# Mean and ripple of the Br density under source pulsing

**Lecturer:** Take a pulsed HBr/O$_2$ plasma above a silicon gate. The source is on for a fraction $d$ of each period $T$, with $0<d<1$. We want the Br density $n(t)$ once it repeats from cycle to cycle: its mean, its maximum $n_{\max}$ and its minimum $n_{\min}$. The claims are

$$\langle n\rangle = d\,n_{\rm cw},\qquad \frac{n_{\max}}{n_{\min}}=e^{(1-d)T/\tau},$$

where $n_{\rm cw}$ is the density under continuous operation and $\tau$ is the loss time.

**Student:** The first claim looks suspicious. The period is absent from it. And continuous operation at what power?

**Lecturer:** The premises settle both points.

1. The reactor is well mixed, so one density $n(t)$ describes the gas in a fixed volume.
2. Br atoms are produced at the constant rate $G_0$ per unit volume in the on-phase, and at zero rate in the off-phase.
3. Each loss channel is first order in $n$, with a rate coefficient that is the same in both phases.
4. The continuous-wave reference has the on-phase production rate $G_0$ at all times, and the same loss coefficients.

If the wall removes atoms at the rate $n/\tau_w$ and the pump at the rate $n/\tau_p$, the total loss rate is their sum:

$$\frac{n}{\tau}=\frac{n}{\tau_w}+\frac{n}{\tau_p},\qquad \frac1\tau=\frac1{\tau_w}+\frac1{\tau_p}.$$

The balance of production and loss is then

$$\frac{dn}{dt}=G(t)-\frac{n}{\tau},\qquad G(t)=\begin{cases}G_0,&0\le t<dT\\ 0,&dT\le t<T\end{cases}$$

with $G$ repeated every $T$. Under continuous operation the steady state has $dn/dt=0$, which gives $n_{\rm cw}=G_0\tau$.

## The density within one cycle

**Student:** Then solve it. I don't want the mean from an argument that assumes a repeating state before we know there is one.

**Lecturer:** Let the cycle begin with density $n_0$ at $t=0$. In the on-phase, multiply the balance by $e^{t/\tau}$. The left side and the loss term combine into a total derivative:

$$\frac{d}{dt}\left(n\,e^{t/\tau}\right)=G_0\,e^{t/\tau}.$$

Integrating from $0$ to $t$ gives

$$n(t)\,e^{t/\tau}-n_0=G_0\tau\left(e^{t/\tau}-1\right).$$

Divide by $e^{t/\tau}$ and insert $n_{\rm cw}=G_0\tau$:

$$n(t)=n_{\rm cw}-(n_{\rm cw}-n_0)\,e^{-t/\tau},\qquad 0\le t\le dT.$$

In the off-phase $dn/dt=-n/\tau$. The density is continuous at the switch, because a finite production rate adds no atoms in zero time. Hence

$$n(t)=n(dT)\,e^{-(t-dT)/\tau},\qquad dT\le t\le T.$$

To shorten the exponents, write

$$a=\frac{dT}{\tau},\qquad b=\frac{(1-d)T}{\tau},\qquad a+b=\frac T\tau.$$

The density at the end of the cycle is

$$n(T)=\left[n_{\rm cw}-(n_{\rm cw}-n_0)e^{-a}\right]e^{-b}
=n_0\,e^{-(a+b)}+n_{\rm cw}\left(1-e^{-a}\right)e^{-b}.$$

**Student:** That still depends on $n_0$. Different starts give different cycles.

**Lecturer:** They do, and the dependence dies out. A repeating cycle needs $n(T)=n_0$. Call that value $n_*$. The last equation gives

$$n_*=n_{\rm cw}\frac{(1-e^{-a})e^{-b}}{1-e^{-(a+b)}}
=n_{\rm cw}\frac{e^{a}-1}{e^{a+b}-1},$$

where the second form follows on multiplying numerator and denominator by $e^{a+b}$. The equation is linear in $n_*$ and its coefficient $1-e^{-(a+b)}$ is positive, so there is one such value. Now let $n_k$ be the density after $k$ cycles. Subtract the equation for $n_*$ from the one for $n_{k+1}$:

$$n_{k+1}-n_*=(n_k-n_*)\,e^{-T/\tau},\qquad\text{so}\qquad n_k-n_*=(n_0-n_*)\,e^{-kT/\tau}.$$

Every start therefore approaches the same repeating state.

## The ripple

**Student:** You still haven't shown that the start of the cycle is the minimum. Perhaps the density peaks halfway through the on-phase.

**Lecturer:** Compare the two forms of the density with their slopes. Since $b>0$, we have $e^a-1<e^{a+b}-1$, and so $n_*<n_{\rm cw}$. In the on-phase

$$\frac{dn}{dt}=\frac{n_{\rm cw}-n}{\tau}=\frac{n_{\rm cw}-n_*}{\tau}\,e^{-t/\tau}>0,$$

so the density rises all the way to $t=dT$. In the off-phase $dn/dt=-n/\tau<0$, so it falls all the way to $t=T$. The minimum is thus $n_{\min}=n_*$ at switch-on, and the maximum is $n_{\max}=n(dT)$ at switch-off.

The off-phase lasts $(1-d)T$ and carries the density from the maximum to the minimum:

$$n_{\min}=n_{\max}\,e^{-(1-d)T/\tau}
\quad\Longrightarrow\quad
\boxed{\frac{n_{\max}}{n_{\min}}=e^{(1-d)T/\tau}}$$

Multiplying $n_*$ by $e^b$ gives the maximum itself:

$$n_{\max}=n_{\rm cw}\frac{1-e^{-a}}{1-e^{-(a+b)}}.$$

**Student:** The production rate has vanished from the ratio. If I double $G_0$, surely the swing grows?

**Lecturer:** The difference doubles and the ratio stays. Both $n_{\max}$ and $n_{\min}$ are proportional to $n_{\rm cw}=G_0\tau$, so the factor $G_0$ cancels in the quotient.

## The mean

**Student:** Now the mean. I expect a period left over somewhere.

**Lecturer:** Integrate the balance over one repeating cycle. The left side is $n(T)-n(0)=0$. On the right, production contributes $G_0\,dT$, where $dT$ is the product of duty and period. Therefore

$$0=G_0\,dT-\frac1\tau\int_0^T n(t)\,dt .$$

Multiply by $\tau/T$ and rearrange:

$$\boxed{\langle n\rangle=\frac1T\int_0^T n(t)\,dt=d\,G_0\tau=d\,n_{\rm cw}}$$

The period cancels because the production per cycle and the averaging time are both proportional to $T$.

**Student:** Too quick. Integrate the actual curve and show me the exponentials cancelling.

**Lecturer:** Let $\Delta=n_{\max}-n_{\min}$. The on-phase integral is

$$\int_0^{dT}n\,dt=n_{\rm cw}\,dT-\tau(n_{\rm cw}-n_{\min})(1-e^{-a}).$$

From $n_{\max}=n_{\rm cw}-(n_{\rm cw}-n_{\min})e^{-a}$ it follows that $\Delta=(n_{\rm cw}-n_{\min})(1-e^{-a})$. So the on-phase integral equals $n_{\rm cw}\,dT-\tau\Delta$. The off-phase integral is

$$\int_{dT}^{T}n\,dt=\tau n_{\max}(1-e^{-b})=\tau(n_{\max}-n_{\min})=\tau\Delta.$$

The terms $\pm\tau\Delta$ cancel in the sum. What remains is $n_{\rm cw}\,dT$, and division by $T$ gives $d\,n_{\rm cw}$ again.

**Student:** And if I average over a cycle before the state repeats?

**Lecturer:** Then $n(T)-n(0)$ is not zero. For a cycle that starts at $n_k$, the recursion gives $n(T)-n(0)=-(n_k-n_*)(1-e^{-T/\tau})$. The integrated balance becomes

$$\langle n\rangle_k=d\,n_{\rm cw}+\frac{\tau}{T}(n_k-n_*)\left(1-e^{-T/\tau}\right).$$

The extra term decays as $e^{-kT/\tau}$, together with $n_k-n_*$.

## What the period does change

**Student:** If the mean ignores $T$, why would anyone choose a period with the radicals in mind?

**Lecturer:** Because $T$ sets the excursions about the mean. The mean lies between the extremes, and the extremes differ by the factor $e^b$. Hence

$$d\,n_{\rm cw}\,e^{-b}\le n_{\min}\le d\,n_{\rm cw}\le n_{\max}\le d\,n_{\rm cw}\,e^{b}.$$

As $T\to0$ at fixed $d$ and $\tau$, $b\to0$ and both extremes tend to $d\,n_{\rm cw}$. As $T\to\infty$, both $a$ and $b$ grow without bound. Then $n_{\max}\to n_{\rm cw}$, while $n_{\min}=n_{\max}e^{-b}\to0$.

The passage between these two limits is plotted as the maximum, mean and minimum of the repeating state, relative to $n_{\rm cw}$, against $T/\tau$ at a fixed duty of 20 percent. The mean stays level, while the extremes leave it as the period grows, the maximum rising towards $n_{\rm cw}$ and the minimum falling towards zero.

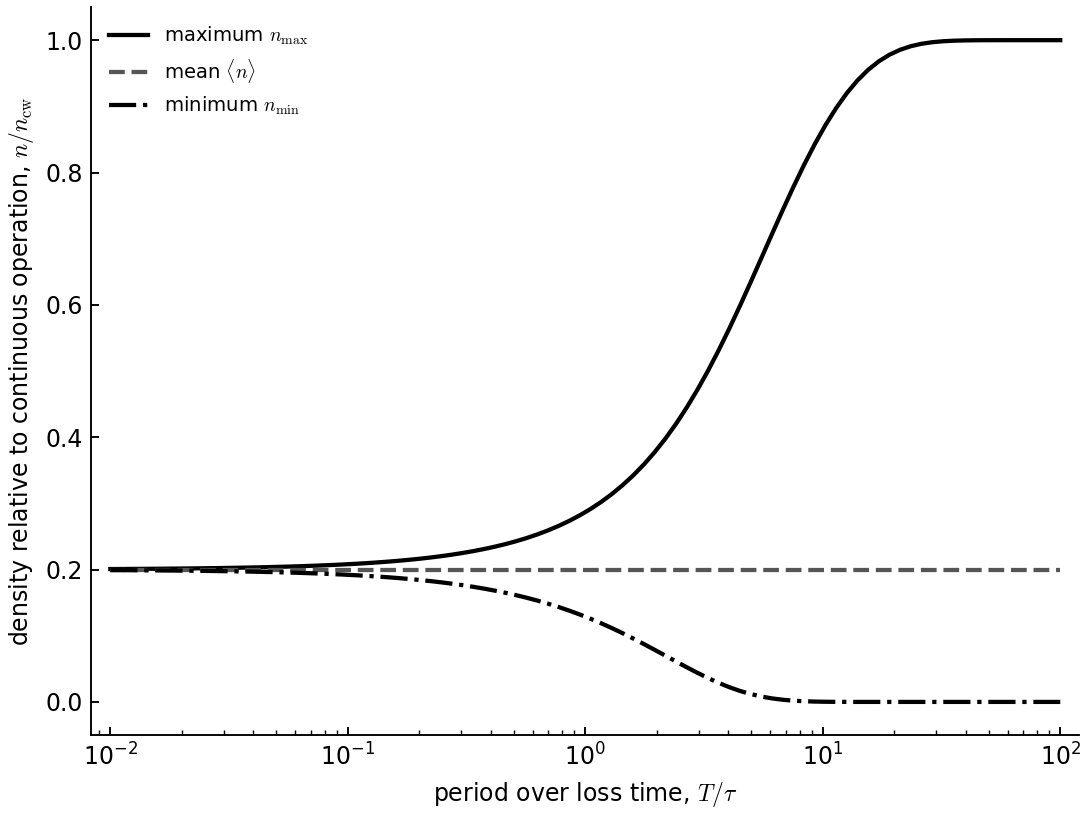

**Student:** Suppose the surface process I care about runs in the on-phase. Then the cycle mean is the wrong average.

**Lecturer:** If its rate is $k\,n(t)$ in the on-phase, with a constant coefficient $k$, and zero in the off-phase, then its average rate over the on-phase is $k\langle n\rangle_{\rm on}$, set by the on-phase mean. To get the mean of each phase, divide the two integrals by the durations of their phases:

$$\langle n\rangle_{\rm on}=n_{\rm cw}-\frac{\tau\Delta}{dT},\qquad
\langle n\rangle_{\rm off}=\frac{\tau\Delta}{(1-d)T}.$$

**Student:** Which one is larger? The density is low at switch-on and high at switch-off, but the off-phase begins at the maximum too.

**Lecturer:** Look at the curvature. In the on-phase $d^2n/dt^2=-(n_{\rm cw}-n)/\tau^2<0$. The curve lies above the straight line joining its end points, so its mean exceeds $(n_{\max}+n_{\min})/2$. In the off-phase $d^2n/dt^2=n/\tau^2>0$. The curve lies below its straight line, so its mean is less than $(n_{\max}+n_{\min})/2$. The cycle mean is the average of the two phase means with weights $d$ and $1-d$, and therefore

$$\langle n\rangle_{\rm on}>d\,n_{\rm cw}>\langle n\rangle_{\rm off}.$$

## Testing the premises

**Student:** Let me attack premise 4. I compare at equal average production. Does pulsing still cut the density by $d$?

**Lecturer:** No. Your continuous reference then has production rate $d\,G_0$, and its steady density is $d\,G_0\tau$. That equals the pulsed mean. The factor $d$ belongs to a comparison at equal on-phase production.

**Student:** Premise 2, then. Production may ramp up after switch-on instead of jumping.

**Lecturer:** Replace the rectangular pulse by any bounded, piecewise continuous $G(t)$ of period $T$. The integrated balance for the repeating state gives

$$\langle n\rangle=\tau\,\langle G\rangle .$$

The factor $d$ becomes $\langle G\rangle/G_0$, with $G_0$ still the continuous-wave rate. If $G$ vanishes in the off-phase, the density at switch-off divided by that at the next switch-on is still $e^{(1-d)T/\tau}$.

**Student:** And premise 3? Let the wall take up Br at a different rate when the plasma is off.

**Lecturer:** Call the loss times $\tau_{\rm on}$ and $\tau_{\rm off}$. The continuous reference has the plasma on, so $n_{\rm cw}=G_0\tau_{\rm on}$. Let $J_{\rm on}$ and $J_{\rm off}$ be the integrals of $n$ over the two phases of the repeating cycle. Balance over the cycle requires

$$G_0\,dT=\frac{J_{\rm on}}{\tau_{\rm on}}+\frac{J_{\rm off}}{\tau_{\rm off}}.$$

Solve this for $J_{\rm on}$, add $J_{\rm off}$ and divide by $T$:

$$\langle n\rangle=d\,n_{\rm cw}+\left(1-\frac{\tau_{\rm on}}{\tau_{\rm off}}\right)\frac{J_{\rm off}}{T}.$$

Since $J_{\rm off}>0$, a longer loss time in the off-phase raises the mean above $d\,n_{\rm cw}$, and a shorter one lowers it. The off-phase decay now runs with $\tau_{\rm off}$, so the ratio of the extremes is $e^{(1-d)T/\tau_{\rm off}}$.

**Student:** So equal loss times are what removes the period from the mean.

**Lecturer:** Yes. With equal loss times the bracket vanishes, and $J_{\rm off}$, which carries the dependence on the waveform, drops out.

## Br atoms at low duty

**Student:** Put numbers in. Duty 20 percent, please.

**Lecturer:** Let the period be 2 ms. For the model reactor, take an assumed wall-loss time of 5 ms, an assumed pumping time of 50 ms and an assumed on-phase production rate of 2 × 10¹⁵ cm$^{-3}$ s$^{-1}$. Both loss times hold in both phases. The loss rates add to give

$$\tau=\left(\frac1{\tau_w}+\frac1{\tau_p}\right)^{-1},$$

which is 4.55 ms. The exponents are $a=$ 0.0880 and $b=$ 0.352. The formulas then yield:

| Quantity | Value |
|---|---|
| $n_{\rm cw}=G_0\tau$ | 9.09 × 10¹² cm$^{-3}$ |
| $\langle n\rangle=d\,n_{\rm cw}$ | 1.82 × 10¹² cm$^{-3}$ |
| $n_{\max}$ | 2.15 × 10¹² cm$^{-3}$ |
| $n_{\min}$ | 1.51 × 10¹² cm$^{-3}$ |
| $n_{\max}/n_{\min}=e^{b}$ | 1.42 |
| $\langle n\rangle_{\rm on}$ | 1.837 × 10¹² cm$^{-3}$ |
| $\langle n\rangle_{\rm off}$ | 1.814 × 10¹² cm$^{-3}$ |

**Student:** How long must I wait before these values apply?

**Lecturer:** After 10 cycles, the initial deviation of the switch-on density from $n_{\min}$ has shrunk to 1.23 percent of its starting value.

**Student:** And if I double the period at the same duty?

**Lecturer:** The mean stays at 1.82 × 10¹² cm$^{-3}$. The exponent $b$ doubles, so the ratio of maximum to minimum is squared and becomes 2.02. These are results of the model with its assumed loss times and production rate: the duty fixes the mean relative to continuous operation, and the off-time divided by the loss time fixes the ripple.